1/Z EXPANSION OF HARTREE–FOCK ENERGIES AND THE VIRIAL READING OF HUND'S RULE

1. Premises and statement

Two electrons move around a fixed point nucleus of charge Z. The Hamiltonian is nonrelativistic and spin-free. Hartree atomic units are used throughout: energies in hartree, lengths in bohr. Z is treated as a real variable, and the ions Li⁺ to O⁶⁺ are the points Z = 3 to 8.

For the configuration 1s2p let u(r) and v(r) be the real radial functions, r times the radial parts of the orbitals, with ∫u²dr = ∫v²dr = 1. All radial integrals run from 0 to ∞ unless limits are written. The spatial function of the term is [1s(1)2p(2) + σ 2p(1)1s(2)]/√2, with σ = +1 for ¹P and σ = −1 for ³P. Hartree–Fock (HF) here means that the energy of this spin-adapted function is minimised over u and v, separately for each term.

The density of the 1s electron is spherical, so the direct repulsion is the Slater integral F⁰. The product 1s·2p has angular momentum 1, so the exchange integral contains the dipole part of 1/r₁₂ alone, with angular factor 1/3. Hence

E[u,v] = k − Zn + w,
k = ½∫(u′² + v′² + 2v²/r²)dr,
n = ∫(u² + v²)/r dr,
w = F⁰ + σG¹/3,
F⁰ = ∫∫ u(r)² v(s)² / r_> dr ds,
G¹ = ∫∫ u(r)v(r) u(s)v(s) r_< / r_>² dr ds,

where r_< and r_> are the smaller and larger of r and s. At the minimum, T = k, Ven = −Zn and Vee = w are the kinetic energy, the nuclear attraction and the electron repulsion.

Result. If the minimum is analytic in 1/Z near 1/Z = 0, then

E = Z²E₀ + ZE₁ + E₂ + E₃/Z + …
Vee = ZE₁ + 2E₂ + 3E₃/Z + …
Ven = 2Z²E₀ + ZE₁ − E₃/Z − …
T = −E.

E₀ is the sum of hydrogenic energies and E₁ is the repulsion evaluated with hydrogenic orbitals, both at unit nuclear charge. For 1s2p

E₀ = −5/8, E₁(¹P) = 0.25987, E₁(³P) = 0.22573.

With Δ denoting the ³P value minus the ¹P value, ΔE₁ is negative and ΔE₂ is positive. The two leading terms of ΔVee therefore have opposite signs.

2. First derivation: scaled coordinates and perturbation of the orbitals

Step 1: scaling. Put u(r) = √Z U(Zr) and v(r) = √Z V(Zr). Normalisation is kept, k acquires a factor Z², and n and w each acquire a factor Z. With λ = 1/Z,

E = Z²ε(λ), ε(λ) = min over U, V of {k[U,V] − n[U,V] + λw[U,V]}.

Expansion of ε in powers of λ, ε = E₀ + λE₁ + λ²E₂ + …, gives the series for E.

Step 2: the parts of the energy. The functional is stationary, so the change of the orbitals does not contribute to a first derivative of its minimum. In scaled coordinates dε/dλ = w[U,V], hence

Vee = Z dε/dλ = ZE₁ + 2E₂ + 3E₃/Z + ….

In unscaled coordinates dE/dZ = −n[u,v], hence

Ven = Z dE/dZ = 2Z²E₀ + ZE₁ − E₃/Z − ….

Subtraction of both from E leaves T = −Z²E₀ − ZE₁ − E₂ − E₃/Z − … = −E. The virial theorem is an outcome of this route.

Step 3: E₀ and E₁. At λ = 0 the minimum is reached by the hydrogenic functions

u₀ = 2r e^(−r), v₀ = r² e^(−r/2)/√24,

with energies −1/2 and −1/8. The first derivative at λ = 0 is w[u₀,v₀]. To evaluate it, introduce the potentials of the densities u₀² and v₀² and the dipole potential of the product u₀v₀:

y_s = 1/r − e^(−2r)(1 + 1/r),
y_p = 1/r − e^(−r)(1/r + 3/4 + r/4 + r²/24),
y_x = {256/(81r²) − e^(−3r/2)[4r/3 + 32/9 + 128/(27r) + 256/(81r²)]}/√6.

Then F⁰ = ∫v₀²y_s dr = 59/243 and G¹ = ∫u₀v₀y_x dr = 0.051212. With the two signs of σ,

E₁(¹P) = F⁰ + G¹/3 = 0.25987,
E₁(³P) = F⁰ − G¹/3 = 0.22573.

Steps 1 and 2 use the scaling of k, n and w and stationarity, so they apply equally to the HF functional of another configuration. For 1s² the first coefficient is F⁰(1s,1s) = 5/8. For 1s²2s it is F⁰(1s,1s) + 2F⁰(1s,2s) − G⁰(1s,2s) = 1.0228.

Step 4: E₂. Write U = u₀ + λu₁ + … and V = v₀ + λv₁ + …, with u₁ orthogonal to u₀ and v₁ to v₀. Let h_s and h_p be the hydrogenic radial Hamiltonians at unit charge. The terms of order λ² are

⟨u₁|h_s + 1/2|u₁⟩ + 2⟨u₁|X_s⟩ + ⟨v₁|h_p + 1/8|v₁⟩ + 2⟨v₁|X_p⟩,
X_s = y_p u₀ + (σ/3)y_x v₀, X_p = y_s v₀ + (σ/3)y_x u₀.

The second-order orbitals have dropped out through normalisation. The two first-order orbitals are uncoupled at this order, so each can be found separately.

Both u₀ and v₀ are free of nodes for r > 0, which permits u₁ = u₀f. Integration by parts gives ⟨u₁|h_s + 1/2|u₁⟩ = ½∫u₀²f′²dr. Define

S_s(r) = ∫₀^r u₀(X_s − E₁u₀)ds.

It vanishes at both ends because ⟨u₀|X_s⟩ = E₁. The s part of the second-order energy becomes

∫(½u₀²f′² − 2f′S_s)dr.

Its minimum lies at f′ = 2S_s/u₀². The constant left free in f makes u₁ orthogonal to u₀. The same steps hold for the p part, with S_p(r) = ∫₀^r v₀(X_p − E₁v₀)ds. Together,

E₂ = −2∫(S_s²/u₀² + S_p²/v₀²)dr.

A check on the factor uses the perturbation λ/r acting on the 2p electron alone. The exact energy is −(1 − λ)²/8, with second-order coefficient −1/8. Here S_p = r⁴e^(−r)/96, and the formula yields −2∫r⁴e^(−r)/384 dr = −1/8.

For 1s2p the quadrature gives

E₂(¹P) = −0.1466, E₂(³P) = −0.06788, ΔE₂ = 0.0787.

3. Second derivation: elimination of size and an envelope in Z

This route divides the variation into size and shape.

Step 1: size. Take a pair u, v and contract both functions by a common factor η > 0. The energy becomes

E(η) = η²k − η(Zn − w).

For Zn > w its minimum lies at η = (Zn − w)/(2k) and equals −(Zn − w)²/(4k). At this η the kinetic energy is η²k = (Zn − w)²/(4k), so T = −E before the shape has been optimised.

Step 2: shape. The ratios

α = n/(2√k), β = w/(2√k)

do not change under contraction, so they depend on shape alone. Minimisation of the energy is now the maximisation of a function linear in Z:

q(Z) = √(−E) = max over shapes of (Zα − β).

At the optimal shape

T = q², Ven = −2Zαq, Vee = 2βq.

The optimal shape is stationary, so dq/dZ = α and hence β = Z dq/dZ − q. Substitution gives

Ven = −2Zq dq/dZ = Z dE/dZ,
Vee = 2q(Z dq/dZ − q) = 2E − Z dE/dZ.

Step 3: large Z. Divide by Z, so that q/Z = max(α − λβ). Let the vector y describe the shape near the maximum of α, with y = 0 at the maximum. To the order needed,

α = α₀ − ½yᵀHy, β = β₀ + gᵀy,

where H is positive definite. The maximum of α − λβ lies at y = −λH⁻¹g + O(λ²), so

q = Zα₀ − β₀ + gᵀH⁻¹g/(2Z) + O(1/Z²).

Squaring and changing the sign gives the energy series with

E₀ = −α₀², E₁ = 2α₀β₀, E₂ = −β₀² − α₀gᵀH⁻¹g.

Without repulsion the maximum of α is reached by the hydrogenic shapes. At unit charge they have k = −E₀ = α₀², so β₀ = w[u₀,v₀]/(2α₀) and E₁ = w[u₀,v₀]. Multiplication of the nth term by its power of Z now yields the series for Ven:

Z dE/dZ = 2Z²E₀ + ZE₁ − E₃/Z − ….

The combination 2E − Z dE/dZ yields

Vee = ZE₁ + 2E₂ + 3E₃/Z + ….

The result is recovered with the virial theorem as its starting point.

4. Both routes on one family of orbitals

Let u be proportional to r e^(−ar) and v to r² e^(−br), with a and b optimised for each term and each Z. A common contraction multiplies a and b by the same factor and stays inside the family. Both derivations therefore hold within it. The energy is

E(a,b) = a²/2 + b²/2 − Z(a + b/2) + W(a,b), W = F⁰ + σκ,
F⁰ = b/2 − b⁵(3a + b)/[2(a + b)⁵],
κ = G¹/3 = 28a³b⁵/[3(a + b)⁷].

E₀ and E₁ are those of full HF because the hydrogenic orbitals belong to the family. E₂ is the family's own.

In the first route, shifts of a/Z and b/Z of order λ about 1 and 1/2 give

E₂ = −½[(∂W/∂a)² + (∂W/∂b)²] at a = 1, b = 1/2.

In the second route the shape is the single number x = b/a, and

q(Z) = max over x of [Z(1 + x/2) − W(1,x)]/√(2 + 2x²).

Its expansion about x = 1/2 gives E₂ = −β₀² − α₀β′²/|α″|, with derivatives with respect to x. The two expressions agree: −0.1464 for ¹P and −0.06547 for ³P. The full HF values lie lower for both terms, as they must, since the family restricts f in section 2 to a linear function of r.

5. The sequence Li⁺ to O⁶⁺

The table follows from maximising q(Z) over x at each Z, without truncating the 1/Z series. Its entries are results for the one-exponent family, in hartree.

Ion | Vee(³P) | Vee(¹P) | ΔVee | ΔVen | ΔE
Li⁺ | 0.5140 | 0.4947 | 0.0194 | -0.0859 | -0.0332
Be²⁺ | 0.7496 | 0.7508 | -0.0012 | -0.1259 | -0.0635
B³⁺ | 0.9807 | 1.0089 | -0.0282 | -0.1630 | -0.0956
C⁴⁺ | 1.2097 | 1.2678 | -0.0581 | -0.1990 | -0.1286
N⁵⁺ | 1.4376 | 1.5271 | -0.0895 | -0.2343 | -0.1619
O⁶⁺ | 1.6650 | 1.7867 | -0.1217 | -0.2692 | -0.1954

The triplet lies below the singlet in all six ions. In Li⁺ it nevertheless has the larger electron repulsion. From B³⁺ to O⁶⁺ it has the smaller one, and Be²⁺ stands between these two regimes.

The difference in electron repulsion, ΔVee, is compared with ΔVen and ΔE for 1s2p as Z runs continuously from 3 to 8, with the shape x optimised for each term at every Z within the one-exponent family. ΔVee changes sign just below Z = 4, while ΔVen and ΔE remain negative over the whole range.

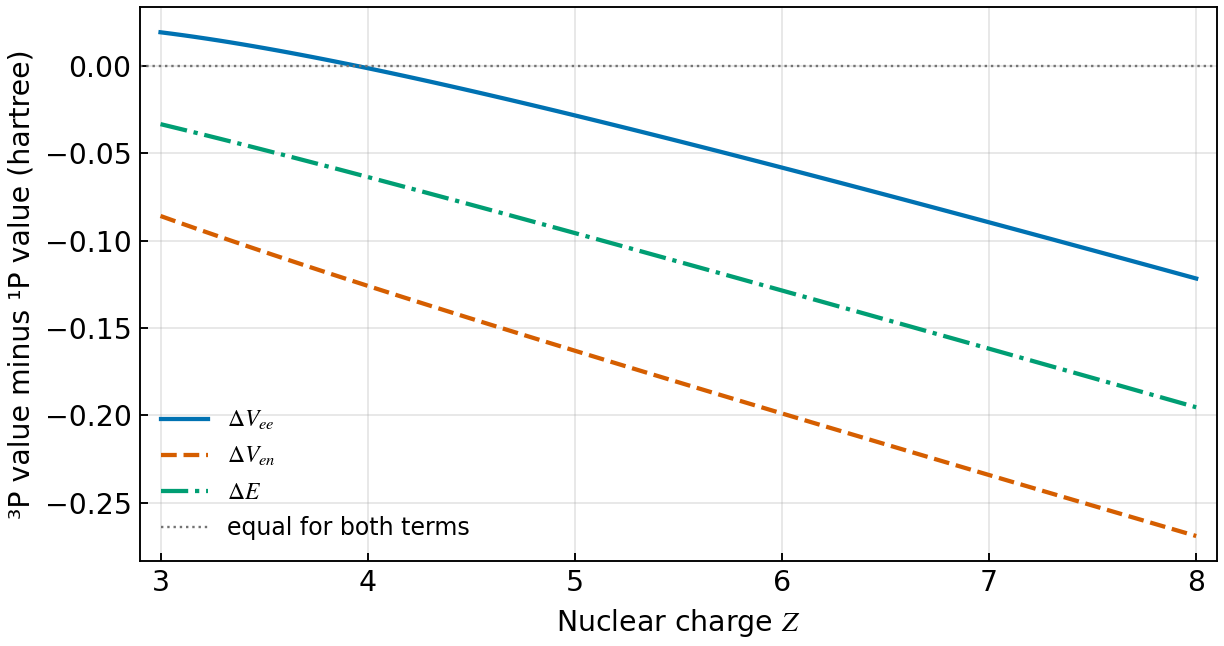

6. The virial reading of Hund's rule

Subtraction of the two term series gives

ΔE = ZΔE₁ + ΔE₂ + ΔE₃/Z + …
ΔVee = ZΔE₁ + 2ΔE₂ + 3ΔE₃/Z + …
ΔVen = ZΔE₁ − ΔE₃/Z − …
ΔT = −ΔE,

with ΔE₁ = −2G¹/3 = −0.03414 for hydrogenic orbitals. As Z → ∞ the triplet has the smaller repulsion, and ΔE/ΔVee tends to 1. Yet ΔVen/ΔVee also tends to 1. At order Z the gain in attraction is cancelled by the rise in kinetic energy, and a gain equal to the change in repulsion remains.

At lower Z the positive term 2ΔE₂ counts against ZΔE₁. With the full HF coefficients of section 2, these two terms cancel at Z = 4.61. This number belongs to the truncated series. The table, which sums all orders within its family, has the change of sign between Z = 3 and Z = 5.

In Li⁺ the signs are ΔVee > 0, ΔT > 0 and ΔVen < 0. Nuclear attraction is then the one part of the energy that favours the triplet, and it outweighs the other two.

The exponents show how this attraction arises. Stationarity of E(a,b) requires

a = Z − ∂W/∂a, b = Z/2 − ∂W/∂b.

Since W differs between the terms by −2κ, the differences at large Z are Δa → 2∂κ/∂a and Δb → 2∂κ/∂b, taken at a = 1, b = 1/2. There ∂κ/∂a = −5κ/3 and ∂κ/∂b = 16κ/3. The triplet has a more compact 2p orbital and a slightly wider 1s orbital. Its attraction changes at order Z by

−Z(Δa + Δb/2) = −2κZ(−5/3 + 8/3) = −2κZ = ZΔE₁,

in agreement with the series. In Li⁺ the optimised 2p exponents are 1.082 bohr⁻¹ for ³P and 0.9702 bohr⁻¹ for ¹P. The exchange term lowers the cost in repulsion of bringing the 2p electron inward, and the triplet uses this to move closer to the nucleus.

7. What each route assumes

Common premises. The Hamiltonian is nonrelativistic with a fixed point nucleus, and the energy is that of the single configuration 1s2p. The orbitals are optimised for each term. The set of allowed orbitals is closed under a common contraction, and the minimum is differentiable in Z. Analyticity near 1/Z = 0 permits differentiation of the series term by term.

First route. It assumes that the scaled orbitals have an expansion in λ about hydrogenic functions. The quadrature for E₂ further uses that u₀ and v₀ have no nodes and that the boundary terms vanish. It does not presuppose the virial theorem.

Second route. It assumes Zn > w at the optimal shape, so that the optimal size is positive. The relations between E, Ven and Vee then follow at each Z without an expansion. The 1/Z series needs in addition a nondegenerate maximum of α, that is, an operator H with a bounded inverse. It does not need first-order orbitals to establish how the energy is divided.